# Gap and parasitic capacitance from the readings of a differential capacitive half-bridge

A bulk silicon proof mass hangs between two glass plates, each with a metal electrode on its inner face. The mass is the centre plate of a capacitive half-bridge. Its rest capacitance to each electrode is known. The gap $g$ and the parasitic capacitance $C_p$ that loads the output are not. Both follow from output readings at known displacements, because the parasitic capacitance bends the response in a way that depends on the gap.

## The output of the loaded bridge

The premises are these.

- The mass is a conductor at one potential and moves without tilt. Fringe fields are left out.
- At rest both gaps equal $g$, and each capacitance is $C_0$.
- The displacement $x$ is positive towards electrode 1, and $u=x/g$ with $|u|<1$.
- Electrode 1 carries a sinusoidal voltage of amplitude $+V_s$, and electrode 2 carries the same sinusoid with amplitude $-V_s$. The displacement is constant during a reading.
- The mass is connected to the readout input, which draws no conduction current. All capacitance from this node to ground, the input capacitance included, is a constant $C_p$.
- The output $V$ is a signed amplitude, positive when in phase with electrode 1.

A parallel-plate capacitance varies inversely with its gap, so

$$C_1=\frac{C_0}{1-u},\qquad C_2=\frac{C_0}{1+u}.$$

The alternating currents into the floating node add to zero. Divided by the common factor $i\omega$, this condition reads

$$C_1(V-V_s)+C_2(V+V_s)+C_pV=0,$$

and therefore

$$V=V_s\,\frac{C_1-C_2}{C_1+C_2+C_p}.$$

With $C_1-C_2=2C_0u/(1-u^2)$ and $C_1+C_2=2C_0/(1-u^2)$ this becomes

$$V=\frac{V_s\,u}{1+r(1-u^2)},\qquad r=\frac{C_p}{2C_0}.$$

For $r=0$ the output is $V_su$, a linear function of displacement. For $r>0$ the ratio $V/u$ grows with $u^2$, so the response is not linear. The displacement $x$ is taken as measured, so the formula holds whatever force holds the mass there.

## Two unknowns in one straight line

Multiply the output formula by its denominator, put $u=x/g$, and divide by $V/g$:

$$y\equiv\frac{V_s\,x}{V}=A-Bx^2,\qquad A=g(1+r),\qquad B=\frac{r}{g}.$$

A plot of $y$ against $q=x^2$ is a straight line with intercept $A$ and slope $-B$. Two measured line parameters thus stand against two unknowns.

The expansion for small displacement shows what each parameter does:

$$\frac{V}{V_s}=\frac{x}{A}+\frac{B}{A^2}x^3+\dots$$

The initial slope gives $A$, the product of $g$ and $1+r$. It cannot tell a wide gap with little loading from a narrow gap with much loading. The curvature of the response supplies the second relation.

To invert, note that $AB=r(1+r)$. The root with $r\ge 0$ is

$$r=\frac{\sqrt{1+4AB}-1}{2},\qquad g=\frac{A}{1+r},\qquad C_p=2C_0r.$$

The gap also obeys $A-Bg^2=g$. This says that the line, continued to $x=g$, reaches $y=g$, which is the same as $V=V_s$: at contact the output takes the potential of the electrode.

## The data

The readings below were made for this exercise and rounded as data are. The drive amplitude is $V_s$ = 1 V. A separate measurement gave $C_0$ = 10 pF with a standard uncertainty of 0.1 pF. A displacement gauge, with its zero at the midpoint between the electrodes, set the mass at equal distances on either side.

| $x$ (µm) | $V_+$ at $+x$ (mV) | $V_-$ at $-x$ (mV) |
|---|---|---|
| 0.3 | 90.5 | −87.9 |
| 0.6 | 182.8 | −180.6 |
| 0.9 | 286.4 | −283.2 |
| 1.2 | 404.1 | −401.4 |
| 1.5 | 549.4 | −547.1 |

The error model has four parts:

- Each voltage reading has an independent random error of standard deviation $\sigma_V$ = 0.5 mV.
- The readout adds a constant, unknown offset $V_z$ to each reading.
- The drive amplitude has a relative standard uncertainty of 0.2 %.
- The gauge has a relative scale uncertainty of 0.3 %, and its random error is set to zero.

**Task:** infer $g$, $C_p$ and $V_z$, with their standard uncertainties.

## Step 1: remove the offset

The bridge output is odd in $x$, and the offset is the same on both sides. Half the difference and half the sum of a pair therefore separate them:

$$D=\frac{V_+-V_-}{2},\qquad M=\frac{V_++V_-}{2}.$$

Apart from random errors, $D$ is the bridge output and $M$ is the offset. Each has variance $\sigma_V^2/2$. Their covariance is $(\sigma_V^2-\sigma_V^2)/4=0$, so an error in the estimated offset is uncorrelated with the errors of the line.

The mean of the five values of $M$ is the estimate of $V_z$. Its variance is $\sigma_V^2/10$, and the result is

$V_z$ = 1.30 mV with a standard uncertainty of 0.16 mV.

## Step 2: fit the line

For each pair, $y_i=V_sx_i/D_i$. With $\sigma_D=\sigma_V/\sqrt2$, an error $\delta D_i$ changes $y_i$ to first order by $-V_sx_i\,\delta D_i/D_i^2$. Hence

$$\sigma_i=\frac{V_s x_i\,\sigma_D}{D_i^2},\qquad w_i=\frac{1}{\sigma_i^2}.$$

The weights are computed from the readings and then held fixed. Define

$$S=\sum w_i,\quad \bar q=\frac{\sum w_iq_i}{S},\quad \bar y=\frac{\sum w_iy_i}{S},\quad Q=\sum w_i(q_i-\bar q)^2.$$

Minimizing $\chi^2=\sum w_i(y_i-A+Bq_i)^2$ with respect to $A$ and $B$ gives

$$B=-\frac{1}{Q}\sum w_i(q_i-\bar q)\,y_i,\qquad A=\bar y+B\bar q.$$

The last column below is the scaled residual $(y_i-A+Bq_i)/\sigma_i$.

| $x$ (µm) | $D$ (mV) | $y$ (µm) | $\sigma_i$ (nm) | scaled residual |
|---|---|---|---|---|
| 0.3 | 89.20 | 3.3632 | 13.3 | -1.07 |
| 0.6 | 181.70 | 3.3021 | 6.4 | 0.74 |
| 0.9 | 284.80 | 3.1601 | 3.9 | -0.96 |
| 1.2 | 402.75 | 2.9795 | 2.6 | 1.00 |
| 1.5 | 548.25 | 2.7360 | 1.8 | -0.30 |

The fitted line has

- $A$ = 3.4043 µm,
- $B$ = 0.2968 µm$^{-1}$.

Five points and two fitted parameters leave 3 degrees of freedom. The fit gives $\chi^2$ = 3.70. For Gaussian errors, a correct model yields a larger value with probability 0.30. This exceeds 1/20, so a test at that level does not reject the line.

## Step 3: recover the gap and the parasitic capacitance

The inversion formulas turn the two line parameters into

- $r$ = 0.6226,
- $g$ = 2.0980 µm,
- $C_p$ = 12.45 pF.

If the loading were ignored, the initial slope would be read as $V_s/g$, and the gap would come out as $A$ = 3.404 µm. The error factor is $1+r$.

The squared displacement $q=x^2$ is the horizontal coordinate of the plot, which shows the five values $y_i$ and the fitted line for a fixed drive amplitude $V_s$ = 1 V. Continued beyond the readings, the line meets the curve $y=x$ at $q=g^2$ = 4.40 µm$^2$, and the height of this crossing is the gap $g$.

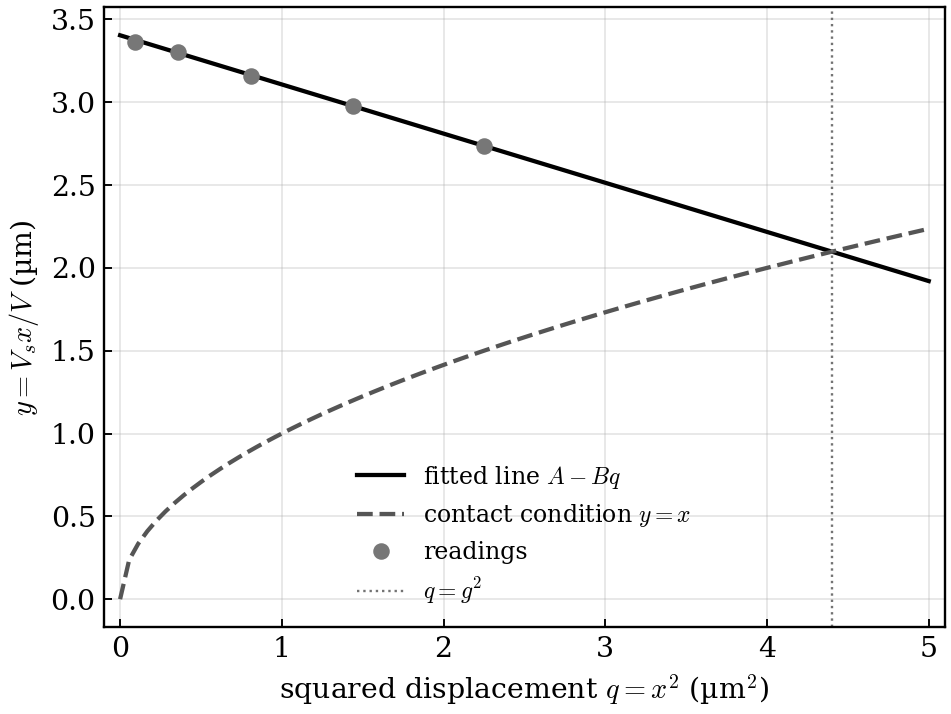

## Step 4: carry the random errors through

The line parameters have the variances

$$\mathrm{Var}\,B=\frac1Q,\qquad \mathrm{Var}\,A=\frac1S+\frac{\bar q^2}{Q},\qquad \mathrm{Cov}(A,B)=\frac{\bar q}{Q}.$$

They follow from $A=\bar y+B\bar q$, since $\bar y$ and $B$ are uncorrelated and have variances $1/S$ and $1/Q$.

Now differentiate $r(1+r)=AB$ and $A=g+Bg^2$. With $Bg=r$ this gives

$$dr=\frac{B\,dA+A\,dB}{1+2r},\qquad dg=\frac{dA-g^2\,dB}{1+2r}.$$

Insert $dA=d\bar y+\bar q\,dB$ and use the independence of $\bar y$ and $B$:

$$\sigma_r^2=\frac{1}{(1+2r)^2}\left[\frac{B^2}{S}+\frac{(A+B\bar q)^2}{Q}\right],$$

$$\sigma_g^2=\frac{1}{(1+2r)^2}\left[\frac1S+\frac{(g^2-\bar q)^2}{Q}\right].$$

The second formula has a direct reading. The gap is found where the line, continued beyond the data, meets $y=x$. The bracket is the variance of the line at $q=g^2$, and it grows with the distance from the data's centre $\bar q$.

The numbers are

- $\sigma_r$ = 0.0038, which is 0.076 pF in $C_p$,
- $\sigma_g$ = 2.6 nm.

The two errors are linked. An error $dB>0$ at fixed $\bar y$ raises $r$ by $(A+B\bar q)\,dB/(1+2r)$ and changes $g$ by $-(g^2-\bar q)\,dB/(1+2r)$. Here $g^2>\bar q$, so the gap falls. The full covariance is

$$\mathrm{Cov}(g,r)=\frac{1}{(1+2r)^2}\left[\frac BS-\frac{(g^2-\bar q)(A+B\bar q)}{Q}\right],$$

and the correlation coefficient is -0.96. A later calculation that uses both parameters has to include it.

The formulas also show which readings carry the information. Leave out the outermost pair, and evaluate $S$, $\bar q$ and $Q$ for the other four at the same $A$ and $B$. The random uncertainty of $C_p$ becomes 0.164 pF, more than twice the value for five pairs.

## Step 5: carry the scale errors through

A scale error is common to all readings, so it does not average out and leaves no trace in the residuals. Each one is followed through the line.

**Drive amplitude.** Let the true amplitude be $(1+\varepsilon)V_s$. Every $y_i$ is multiplied by $1+\varepsilon$, and so are $A$ and $B$. The common change of the weights cancels in the fit. With $dA=\varepsilon A$ and $dB=\varepsilon B$,

$$dr=\frac{2r(1+r)}{1+2r}\,\varepsilon,\qquad dg=\frac{g}{1+2r}\,\varepsilon,$$

where $A-Bg^2=g$ was used in the second relation.

**Displacement scale.** Let the true displacements be $(1+\eta)x_i$. Then $y$ is multiplied by $1+\eta$ and $q$ by $(1+\eta)^2$. The line becomes one with intercept $(1+\eta)A$ and slope parameter $B/(1+\eta)$. The product $AB$ does not change, so $r$ and $C_p$ are free of this error. The gap is multiplied by $1+\eta$.

**Rest capacitance.** The fit contains $r$ but not $C_0$. An error $dC_0$ enters through $C_p=2C_0r$ and gives $dC_p=2r\,dC_0$.

The contributions, as standard uncertainties, are:

| Source | in $C_p$ (pF) | in $g$ (nm) |
|---|---|---|
| random voltage errors | 0.076 | 2.6 |
| drive amplitude | 0.036 | 1.9 |
| displacement scale | 0 | 6.3 |
| rest capacitance | 0.125 | 0 |
| root of the sum of squares | 0.150 | 7.1 |

The four sources are taken as independent, which justifies the sum of squares. The largest entry for $C_p$ comes from $C_0$, and the largest entry for $g$ comes from the gauge scale. Repeating the voltage readings reduces neither of them.

**Answer.**

- $g$ = 2.098 µm, standard uncertainty 0.007 µm
- $C_p$ = 12.45 pF, standard uncertainty 0.15 pF
- $V_z$ = 1.30 mV, standard uncertainty 0.16 mV

## Step 6: turn a new reading into a displacement

The fitted line also calibrates the sensor. Let a new reading be $V_n$ and put $v=(V_n-V_z)/V_s$. The relation $v(A-Bx^2)=x$ is a quadratic equation for $x$. The root that goes to zero with $v$ is

$$x=\frac{\sqrt{1+4ABv^2}-1}{2Bv}.$$

For a made-up reading $V_n$ = 352 mV this gives $x$ = 1.0739 µm. The initial slope alone would give $Av$ = 1.1939 µm. The excess follows from the quadratic equation as $Av-x=Bvx^2$, here 120 nm.

For the uncertainty, differentiate $v(A-Bx^2)=x$ and use $A-Bx^2=x/v$:

$$dx=\frac{v\,(dA-x^2dB)+(x/v)\,dv}{1+2Bvx}.$$

The new reading has variance $\sigma_V^2$, and the offset adds $\sigma_V^2/10$. Both are independent of the fitted line, so

$$\sigma_x^2=\frac{1}{(1+2Bvx)^2}\left[v^2\left(\frac1S+\frac{(x^2-\bar q)^2}{Q}\right)+\frac{x^2}{v^2}\,\frac{11\,\sigma_V^2}{10\,V_s^2}\right].$$

The random part is 1.4 nm. The correlation between $A$ and $B$ is contained in the term $(x^2-\bar q)^2$.

The scale errors act differently here. If the drive amplitude is the same in calibration and use, its error multiplies $A$ and $B$ by $1+\varepsilon$ and divides $v$ by the same factor. The products $ABv^2$ and $Bv$ stay as they are, and $x$ is unaffected. The gauge scale, in contrast, multiplies $x$ by $1+\eta$. With this part included, the standard uncertainty of the displacement is 3.5 nm.